## The Barkas term in the stopping by harmonically bound electrons

A charged projectile displaces a bound electron while it is still passing, and the displaced electron feels a force different from the one at its rest position. The force at the rest position is linear in the projectile charge, and the change caused by the displacement is quadratic. Their interference gives a term in the energy loss that is cubic in the charge, the Barkas term. We derive it in closed form for distant collisions and prove its sign.

### Premises and conventions

Let $q_e>0$ be the elementary charge, $e^2=q_e^2/(4\pi\varepsilon_0)$, and $m$ the electron mass. The projectile has charge $Z_1q_e$, so that $Z_1=+1$ for a proton and $Z_1=-1$ for an antiproton. The premises are these.

1. The projectile is a point charge moving on a straight line at constant speed $v\ll c$. It acts on an electron through the instantaneous Coulomb force, and the energy it loses is the energy it leaves in the electrons.
2. Each electron is a classical, undamped, isotropic oscillator of angular frequency $\omega$ about a fixed centre. It rests at that centre before the collision.
3. The electrons respond independently, and their centres are distributed uniformly with number density $N$.
4. A collision is called distant if its impact parameter $b$, measured from the centre, exceeds a cutoff $b_{\min}$. The cutoff is a parameter of the model and is the same for both signs of $Z_1$.
5. Throughout a distant collision the displacement of the electron is small compared with the distance from the centre to the projectile, so that the motion can be expanded in powers of $Z_1$.

If one collision transfers the energy $\Delta E(b)$, the energy lost per unit path in distant collisions is

$$S=2\pi N\int_{b_{\min}}^\infty \Delta E(b)\,b\,db\equiv\frac{4\pi NZ_1^2e^4}{mv^2}\,L. \tag{1}$$

The second form defines the stopping number $L$. Below, $I_n$ and $K_n$ are the modified Bessel functions. Where no argument is written, it is the variable $u$ defined next.

### Expansion of the equation of motion

Put the centre at the origin and the projectile at $\mathbf R=(b,vt)$ in the $xz$ plane. The electron starts in this plane and feels no force out of it, so two components suffice. Its displacement $\mathbf r$ obeys

$$m\frac{d^2\mathbf r}{dt^2}+m\omega^2\mathbf r=Z_1e^2\,\frac{\mathbf R-\mathbf r}{|\mathbf R-\mathbf r|^3}.$$

Introduce the time $\tau=vt/b$, the displacement $\boldsymbol\rho=\mathbf r/b$, the projectile position $\mathbf d=(1,\tau)$ with length $s=\sqrt{1+\tau^2}$, and the parameters

$$\epsilon=\frac{Z_1e^2}{mv^2b},\qquad u=\frac{\omega b}{v},\qquad \eta=\epsilon u=\frac{Z_1e^2\omega}{mv^3}. \tag{2}$$

Here $\epsilon$ measures the strength of the collision and $u$ is its duration $b/v$ in units of $1/\omega$. Their product $\eta$ is independent of $b$. With dots for derivatives with respect to $\tau$,

$$\ddot{\boldsymbol\rho}+u^2\boldsymbol\rho=\epsilon\,\frac{\mathbf d-\boldsymbol\rho}{|\mathbf d-\boldsymbol\rho|^3}=\epsilon\left[\mathbf f+\mathsf T\boldsymbol\rho+O(\rho^2)\right], \tag{3}$$

where premise 5 permits the Taylor expansion. Both coefficients follow from the function $\phi(x,\tau)=(x^2+\tau^2)^{-1/2}$. With $\nabla=(\partial_x,\partial_\tau)$, and with $x$ set equal to 1 after differentiation,

$$\mathbf f=-\nabla\phi=\frac{\mathbf d}{s^3},\qquad \mathsf T=\nabla\nabla\phi=\frac{3\,\mathbf d\,\mathbf d-s^2\,\mathsf 1}{s^5}=\frac1{s^5}\begin{pmatrix}2-\tau^2&3\tau\\3\tau&2\tau^2-1\end{pmatrix}. \tag{4}$$

At closest approach $T_{xx}=2$, so an electron displaced towards the path feels a stronger transverse force, and one displaced away from it a weaker force.

Insert $\boldsymbol\rho=\epsilon\boldsymbol\rho_1+\epsilon^2\boldsymbol\rho_2+\dots$ into (3) and compare powers of $\epsilon$:

$$\ddot{\boldsymbol\rho}_1+u^2\boldsymbol\rho_1=\mathbf f,\qquad \ddot{\boldsymbol\rho}_2+u^2\boldsymbol\rho_2=\mathsf T\boldsymbol\rho_1. \tag{5}$$

The first-order polarisation $\boldsymbol\rho_1$ thus drives the second-order motion.

### Energy transfer

For any function of $\tau$ define the transform $\tilde g(k)=\int_{-\infty}^\infty g(\tau)e^{ik\tau}d\tau$. The energy of the oscillator is $\tfrac12mv^2(\dot\rho^2+u^2\rho^2)=\tfrac12mv^2|\dot{\boldsymbol\rho}-iu\boldsymbol\rho|^2$, and

$$\frac{d}{d\tau}\left[e^{iu\tau}(\dot{\boldsymbol\rho}-iu\boldsymbol\rho)\right]=e^{iu\tau}(\ddot{\boldsymbol\rho}+u^2\boldsymbol\rho).$$

The bracket vanishes as $\tau\to-\infty$ by premise 2. Its final value is therefore the transform of the driving force at $k=u$, and (5) gives

$$\Delta E=\tfrac12mv^2\left|\epsilon\mathbf A+\epsilon^2\mathbf B+\dots\right|^2=\tfrac12mv^2\left[\epsilon^2|\mathbf A|^2+2\epsilon^3\,\mathrm{Re}(\mathbf A^*\!\cdot\mathbf B)+O(\epsilon^4)\right], \tag{6}$$

with

$$\mathbf A=\tilde{\mathbf f}(u),\qquad \mathbf B=\int_{-\infty}^\infty \mathsf T\boldsymbol\rho_1\,e^{iu\tau}d\tau. \tag{7}$$

Basset's integral states that $\tilde\phi=2K_0(kx)$ for $k>0$. Under the transform $\partial_\tau$ becomes $-ik$, and the derivatives with respect to $x$ follow from

$$K_0'=-K_1,\qquad (uK_1)'=-uK_0,\qquad I_0'=I_1,\qquad (uI_1)'=uI_0, \tag{8}$$

where a prime means $d/du$. Applied to (4), these rules give

$$\mathbf A=2u\,(K_1,\;iK_0),\qquad \tilde{\mathsf T}(k)=2\begin{pmatrix}k^2K_0(k)+kK_1(k)&ik^2K_1(k)\\ik^2K_1(k)&-k^2K_0(k)\end{pmatrix}. \tag{9}$$

Since $\mathsf T$ is absolutely integrable, $\tilde{\mathsf T}(0)$ is the limit of this matrix as $k\to0$. Its $xx$ element is 2 and its other elements vanish.

Substituting $\mathbf A$ into (6) and using $\epsilon u=\eta$, we obtain through third order in $Z_1$

$$\Delta E=\frac{2Z_1^2e^4}{mv^2b^2}\left[u^2(K_0^2+K_1^2)+\eta\,G(u)\right],\qquad G=K_1\,\mathrm{Re}\,B_x+K_0\,\mathrm{Im}\,B_z. \tag{10}$$

Equations (5) and (7) contain no parameter other than $u$. The dependence of the cubic term on charge, frequency and speed is therefore fixed by (10), and it remains to find the function $G$.

### The first-order displacement

The solution of the first equation of (5) that vanishes in the remote past is

$$\boldsymbol\rho_1=\frac1u\int_{-\infty}^\tau\sin u(\tau-\tau')\,\mathbf f(\tau')\,d\tau'=-\nabla\psi,\qquad \psi=\frac1u\int_{-\infty}^\tau\sin u(\tau-\tau')\,\phi(x,\tau')\,d\tau'. \tag{11}$$

The integral for $\psi$ converges by Dirichlet's test. Taking $\tau-\tau'$ as the variable of integration shows that $\nabla$ acts on $\phi$ under the integral sign, which proves the equality of the two forms of $\boldsymbol\rho_1$.

Continue $\phi$ to complex $\tau$, with cuts along the imaginary axis from $ix$ to $i\infty$ and from $-ix$ to $-i\infty$, and with the root positive on the real axis. The singularity at $ix$ is an inverse square root and is integrable. We may therefore lead the path in (11) through this point and write $\psi=\psi_h+\psi_s$, where $\psi_h$ is the integral from $-\infty$ to $ix$ and $\psi_s$ the integral from $ix$ to $\tau$.

Writing the sine as two exponentials reduces $\psi_h$ to two integrals. In the one containing $e^{iu\tau'}$, Jordan's lemma lets us turn the path onto the left edge of the upper cut, where $\tau'=iy$ and $\phi=i/\sqrt{y^2-x^2}$. The path runs from $y=\infty$ down to $y=x$, so

$$\int_{-\infty}^{ix}e^{iu\tau'}\phi\,d\tau'=\int_x^\infty\frac{e^{-uy}\,dy}{\sqrt{y^2-x^2}}=K_0(ux).$$

The complex conjugate of this equation gives the integral of $e^{-iu\tau'}\phi$ from $-\infty$ to $-ix$. Adding the segment from $-ix$ to $ix$ yields

$$\int_{-\infty}^{ix}e^{-iu\tau'}\phi\,d\tau'=K_0(ux)+i\int_{-x}^{x}\frac{e^{uy}\,dy}{\sqrt{x^2-y^2}}=K_0(ux)+i\pi I_0(ux).$$

Hence

$$\psi_h=\frac1u\left[K_0(ux)\sin u\tau+\frac\pi2I_0(ux)\,e^{iu\tau}\right].$$

The corresponding part of the displacement is a free oscillation, $\boldsymbol\rho_h=-\nabla\psi_h=\mathbf a_+e^{iu\tau}+\mathbf a_-e^{-iu\tau}$, with

$$\mathbf a_+=-\tfrac12\left(\pi I_1+iK_1,\;K_0+i\pi I_0\right),\qquad \mathbf a_-=\tfrac12\left(iK_1,\;-K_0\right). \tag{12}$$

The remainder $\boldsymbol\rho_s=-\nabla\psi_s$ consequently satisfies the inhomogeneous equation $\ddot{\boldsymbol\rho}_s+u^2\boldsymbol\rho_s=\mathbf f$.

### The remainder does not contribute

We show that the integral of $\mathsf T\boldsymbol\rho_s e^{iu\tau}$ along the real axis is zero by closing the path in the upper half-plane. This requires three facts.

**There is no cut.** The substitution $\tau'=ix+\lambda(\tau-ix)$, with $0\le\lambda\le1$, shows that $\psi_s$ is $(\tau-ix)^{3/2}$ times a function analytic in $x$ and $\tau$ for $\mathrm{Im}\,\tau>0$. After differentiation, $\boldsymbol\rho_s$ is $s$ times a function analytic in the upper half-plane. By (4), $\mathsf T$ is $s^{-5}$ times a polynomial. The product contains an even power of $s$ and is single-valued, with at most a pole at $\tau=i$.

**There is no pole.** Near $\tau=i$ we have $\tau=i\sqrt{1-s^2}=i(1-s^2/2+\dots)$, and $\boldsymbol\rho_s$ has an expansion in odd powers, $\boldsymbol\rho_s=\mathbf p\,s+\mathbf q\,s^3+O(s^5)$. Direct differentiation gives

$$\frac{d^2s}{d\tau^2}=\frac1{s^3},\qquad \frac{d^2s^3}{d\tau^2}=6s-\frac3s,\qquad \frac{d^2s^5}{d\tau^2}=O(s).$$

The term $u^2\boldsymbol\rho_s$ is also $O(s)$, so the equation of motion reads

$$\frac{\mathbf p}{s^3}-\frac{3\mathbf q}{s}+O(s)=\frac{(1,\,i)}{s^3}-\frac{(0,\,i/2)}{s}+O(s).$$

Thus $\mathbf p=(1,i)$ and $\mathbf q=(0,i/6)$. It follows that

$$\mathbf d\cdot\boldsymbol\rho_s=s-\left(1-\frac{s^2}2\right)\left(s+\frac{s^3}6\right)+O(s^5)=\frac{s^3}3+O(s^5),$$

and therefore

$$\mathsf T\boldsymbol\rho_s=\frac{3\,\mathbf d\,(\mathbf d\cdot\boldsymbol\rho_s)}{s^5}-\frac{\boldsymbol\rho_s}{s^3}=\frac{\mathbf d-(1,i)}{s^2}+O(1).$$

Because $\mathbf d-(1,i)=O(s^2)$, the product stays finite at $\tau=i$.

**The large arc gives nothing.** The remainder can be written as a free oscillation plus an integral like the first one in (11), taken from $0$ to $\tau$. Choose a path that stays away from the branch point and on which $0\le\mathrm{Im}\,\tau'\le\mathrm{Im}\,\tau$. There $|e^{iu\tau}\sin u(\tau-\tau')|\le1$, and $\mathbf f$, which falls as $|\tau'|^{-2}$, is absolutely integrable. A free oscillation multiplied by $e^{iu\tau}$ is also bounded in the upper half-plane. Hence $\boldsymbol\rho_se^{iu\tau}$ is bounded on the arc, while $\mathsf T$ falls as $|\tau|^{-3}$.

By Cauchy's theorem the integral vanishes, and $\mathbf B$ is determined by the free oscillation $\boldsymbol\rho_h$.

### The cubic term in the energy transfer

Inserting $\boldsymbol\rho_h$ into (7) gives

$$\mathbf B=\tilde{\mathsf T}(2u)\,\mathbf a_++\tilde{\mathsf T}(0)\,\mathbf a_-.$$

The last term equals $(iK_1,0)$ and contributes to neither $\mathrm{Re}\,B_x$ nor $\mathrm{Im}\,B_z$. Write $\bar K_n=K_n(2u)$. Multiplying out (9) and (12), we find

$$\mathrm{Re}\,B_x=4\pi u^2\left(\bar K_1I_0-\bar K_0I_1\right)-2\pi u\,\bar K_1I_1,\qquad \mathrm{Im}\,B_z=4\pi u^2\left(\bar K_0I_0-\bar K_1I_1\right).$$

With the abbreviations

$$P=K_0I_0,\qquad Q=K_1I_1,\qquad D=K_1I_0-K_0I_1,$$

the function defined in (10) becomes

$$G(u)=2\pi u\left[(2uD-Q)\,\bar K_1+2u\,(P-Q)\,\bar K_0\right]. \tag{13}$$

The rules (8) give the derivatives

$$P'=-D,\qquad Q'=D-\frac{2Q}{u},\qquad (uD)'=-2u\,(P-Q). \tag{14}$$

To find the sign of $G$, use Graf's addition theorem for two equal radii. It states that $I_nK_n$ is the $n$th Fourier coefficient, in the angle $2\theta$, of $K_0(w)$ with $w=2u\sin\theta$:

$$P=\frac2\pi\int_0^{\pi/2}K_0(w)\,d\theta,\qquad Q=\frac2\pi\int_0^{\pi/2}K_0(w)\cos2\theta\,d\theta.$$

Differentiating the first integral with respect to $u$ and integrating the second by parts gives

$$uD=\frac2\pi\int_0^{\pi/2}wK_1(w)\,d\theta,\qquad Q=\frac2\pi\int_0^{\pi/2}wK_1(w)\cos^2\theta\,d\theta.$$

The two combinations in (13) are therefore

$$P-Q=\frac4\pi\int_0^{\pi/2}K_0(w)\sin^2\theta\,d\theta,\qquad 2uD-Q=\frac2\pi\int_0^{\pi/2}wK_1(w)\,(1+\sin^2\theta)\,d\theta.$$

Both are positive, because $K_0$ and $K_1$ are positive for positive argument. Thus $G(u)>0$ for every $u>0$: at each impact parameter the cubic term has the sign of $Z_1$.

### The stopping number

Insert (10) into (1), use $db/b=du/u$, and define $\xi=\omega b_{\min}/v$. Since $\eta$ does not depend on $b$, it comes out of the integral:

$$L=L_0(\xi)+\eta F(\xi),\qquad L_0=\int_\xi^\infty u\,(K_0^2+K_1^2)\,du,\qquad F=\int_\xi^\infty G(u)\,\frac{du}{u}.$$

By (8), $(uK_0K_1)'=-u(K_0^2+K_1^2)$, so $L_0=\xi K_0(\xi)K_1(\xi)$. For the second integral, combine (14) with $\bar K_0'=-2\bar K_1$ and $(u\bar K_1)'=-2u\bar K_0$:

$$\left[u\bar K_1(P-Q)\right]'=-2u\bar K_0(P-Q)-2u\bar K_1D+2\bar K_1Q,$$

$$\left[u\bar K_0D\right]'=-2u\bar K_1D-2u\bar K_0(P-Q).$$

Comparison with (13) shows that the sum of the right-hand sides is $-G/(\pi u)$. Both brackets vanish at infinity, where $\bar K_0$ and $\bar K_1$ decay exponentially and $P$, $Q$ and $D$ are bounded. Under premises 1 to 5, and through third order in $Z_1$, the result is

$$\boxed{S=\frac{4\pi NZ_1^2e^4}{mv^2}\left[\xi K_0(\xi)K_1(\xi)+\frac{Z_1e^2\omega}{mv^3}\,F(\xi)\right],\qquad \xi=\frac{\omega b_{\min}}{v},} \tag{15}$$

with

$$F(\xi)=\pi\xi\Big(K_1(2\xi)\big[K_0(\xi)I_0(\xi)-K_1(\xi)I_1(\xi)\big]+K_0(2\xi)\big[K_1(\xi)I_0(\xi)-K_0(\xi)I_1(\xi)\big]\Big). \tag{16}$$

Since $F$ is the integral of the positive function $G/u$ from $\xi$ to infinity, it is positive and decreases with $\xi$. The $Z_1^3$ term therefore raises the loss of a positive ion and lowers that of an antiproton. For two projectiles of opposite charge and equal speed, with losses $S_+$ and $S_-$, the relative difference to this order is

$$\frac{S_+-S_-}{\tfrac12(S_++S_-)}=\frac{2|\eta|F(\xi)}{L_0(\xi)}. \tag{17}$$

### The limit of fast collisions

For small argument, $K_0(\xi)\to\ln(2/\xi)-\gamma$, $K_1(\xi)\to1/\xi$, $I_0(\xi)\to1$ and $I_1(\xi)\to\xi/2$, where $\gamma$ is Euler's constant. The first product in (16) then tends to $\tfrac\pi2[\ln(2/\xi)-\gamma-\tfrac12]$ and the second to $\pi[\ln(1/\xi)-\gamma]$, the factor $\pi\xi$ included. For $\xi\to0$,

$$L_0\simeq\ln\frac{C_0}{\xi},\qquad F\simeq\frac{3\pi}2\ln\frac{C_1}{\xi}, \tag{18}$$

with $C_0=2e^{-\gamma}$ = 1.123 and $C_1=2^{1/3}e^{-\gamma-1/6}$ = 0.599; in these two constants $e$ is the base of the natural logarithm.

At fixed $\omega$ and $b_{\min}$, the correction to the stopping number thus falls as $v^{-3}\ln v$, and its ratio to $L_0$ approaches $3\pi\eta/2$. The same expansions give $G\to3\pi/2$ as $u\to0$. The term $\eta G$ in (10) therefore vanishes in proportion to $\omega$ when the binding is removed at fixed $b$ and $v$: the cubic term in a distant collision requires a restoring force.

The functions $F$ and $L_0$, which depend on $\xi$ alone, are plotted together with their logarithmic forms (18); the vertical line marks the value $\xi$ = 0.116 of the numerical illustration below. At small $\xi$ both follow straight lines on the logarithmic axis, with slopes in the ratio $3\pi/2$. The logarithmic form of $F$ fails as $\xi$ grows and turns negative beyond $\xi=C_1$ = 0.599, whereas the closed form (16) stays positive.

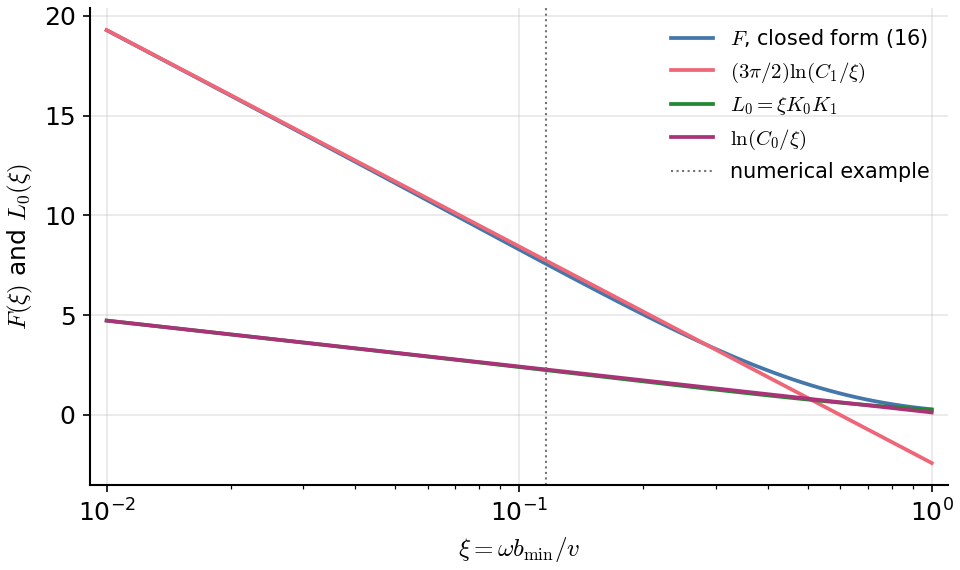

### Numerical illustration

Let protons of kinetic energy $E$ = 2 MeV cross a gold contact layer, whose outer shells we represent by a model with a single oscillator frequency. We assume $\hbar\omega$ = 30 eV, an electron density $N$ = 6 × 10²³ cm⁻³ and a cutoff $b_{\min}$ = 0.05 nm. These three values are assumed parameters, so the results are those of the model and are not properties of gold.

With the proton mass $m_p$, the speed is $v=\sqrt{2E/m_p}$ = 1.96 × 10⁷ m/s, or $v/c$ = 0.0653, in keeping with premise 1. Equations (2), (15) and (16) give:

| Quantity | Value |
|---|---|
| $v/\omega$ | 0.429 nm |
| $\xi=\omega b_{\min}/v$ | 0.116 |
| $\epsilon$ at $b=b_{\min}$ | 0.0132 |
| $\eta=e^2\omega/(mv^3)$ | 0.00154 |
| $L_0(\xi)$ | 2.23 |
| $F(\xi)$ | 7.55 |
| $\eta F(\xi)$ | 0.0116 |
| $4\pi Ne^4/(mv^2)$ | 7.18 eV/nm |

The logarithmic form (18) would give $F$ = 7.72.

At closest approach the displacement can be bounded from (11). With $|\sin uy|\le uy$ we have $|\rho_{1x}(0)|\le\int_0^\infty y\,(1+y^2)^{-3/2}dy=1$, and the transform $A_z$ in (9) gives $\rho_{1z}(0)=-K_0(u)$. To first order, then, $|\mathbf r|/b\le|\epsilon|\sqrt{1+K_0^2}$ at that instant. This bound decreases with $b$ and equals 0.0329 at the cutoff.

The $Z_1^2$ term of the distant-collision loss is 16.0 eV/nm, and the $Z_1^3$ term for protons is 0.0834 eV/nm, or 0.52 % of it. In this model a proton loses 16.12 eV/nm in distant collisions, and an antiproton of the same speed loses 15.95 eV/nm. Their relative difference (17) is 1.0 %.